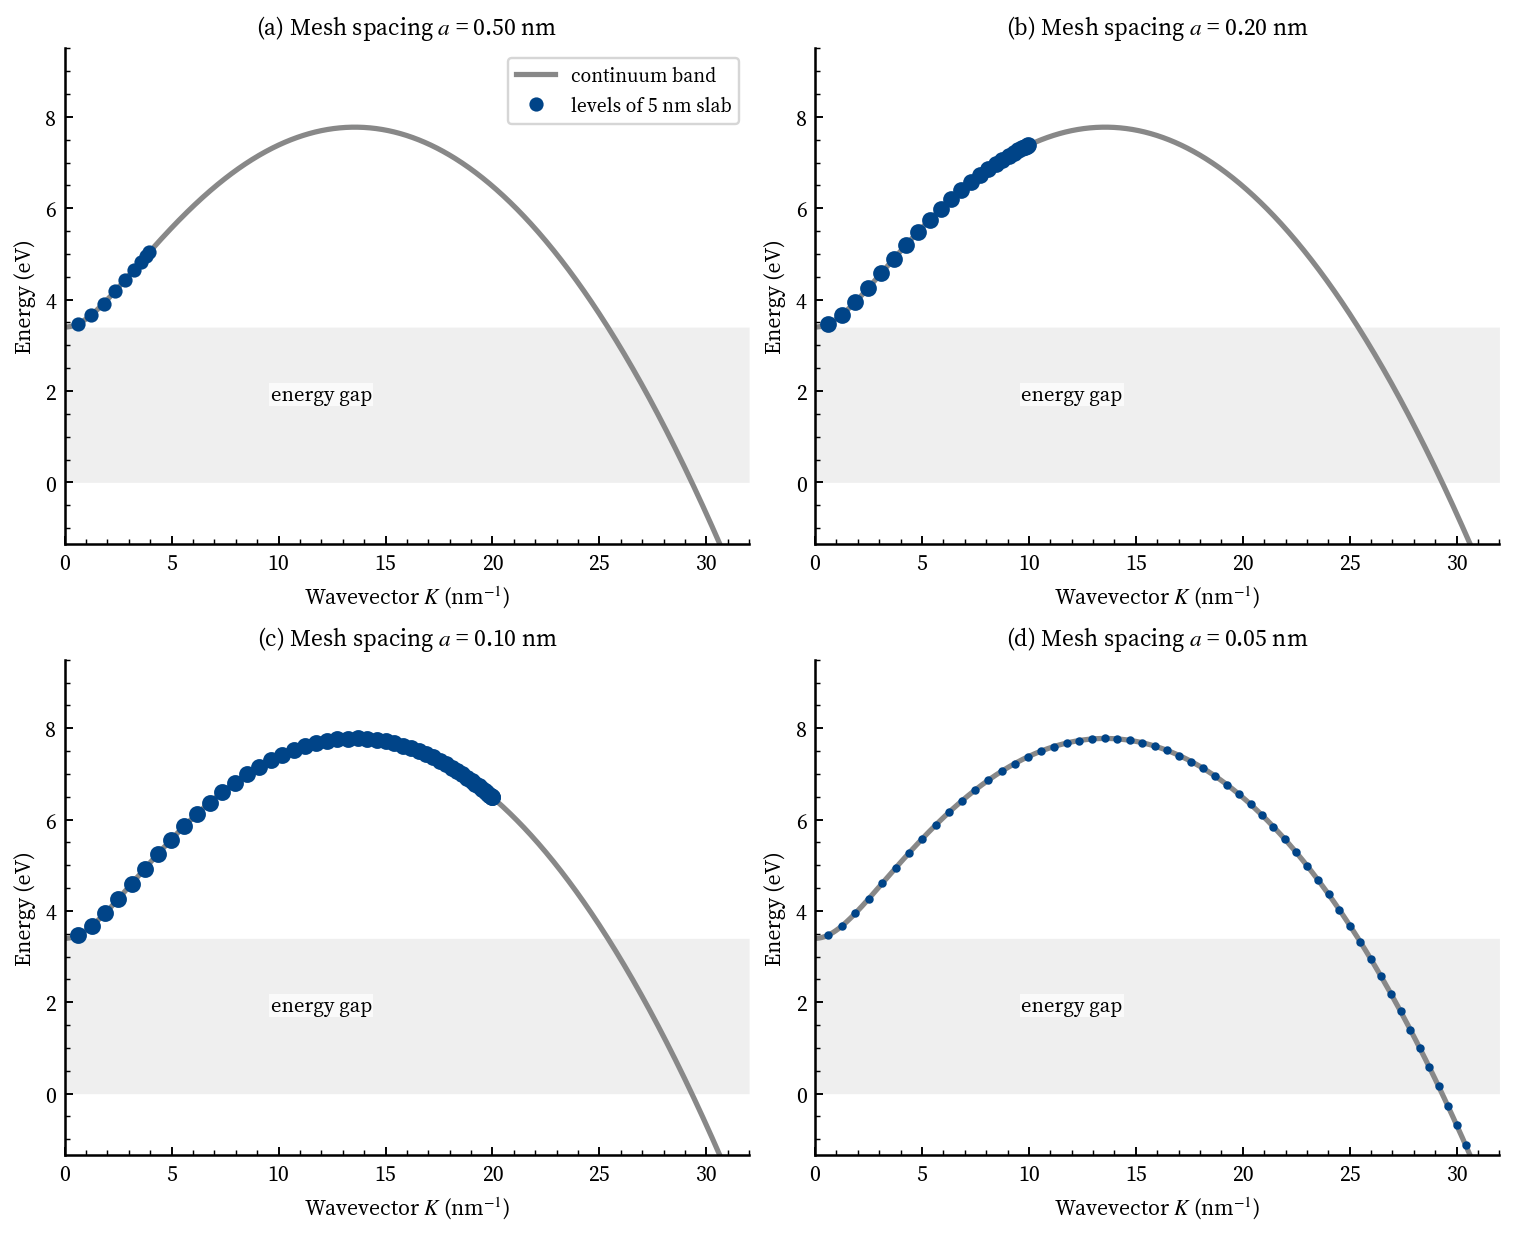

These are conduction levels of a 5 nm GaN slab, from a two-band k·p model with rough parameters and no gate field. Let's find how fine the mesh can get before false levels drop into the gap.

Start with the last blue dot in panels (a), (b) and (c). Each time, multiply its $K$ by the mesh spacing $a$. You get about 2 every time. Here $K$ is the wavevector as the mesh's first difference sees it. That difference is largest when the wave flips sign from one point to the next: a change of twice the amplitude, over a distance $a$. So the mesh reaches $K_{\max}\approx 2/a$ and no further.

Now follow the grey curve over its hump and down the right side, to where it enters the shaded gap. Read $K$ there, and divide 2 by it. You should land near 0.08 nm.

Panel (c) is coarser than that, and its gap is empty. Panel (d) is finer: count the dots in the grey.

GaN's own zone edge is near $6\ \text{nm}^{-1}$, so those dots belong to the model, not the crystal. And look at the leftmost dot, just above the gap: it barely moves across all four panels. A converged band-edge level won't warn you.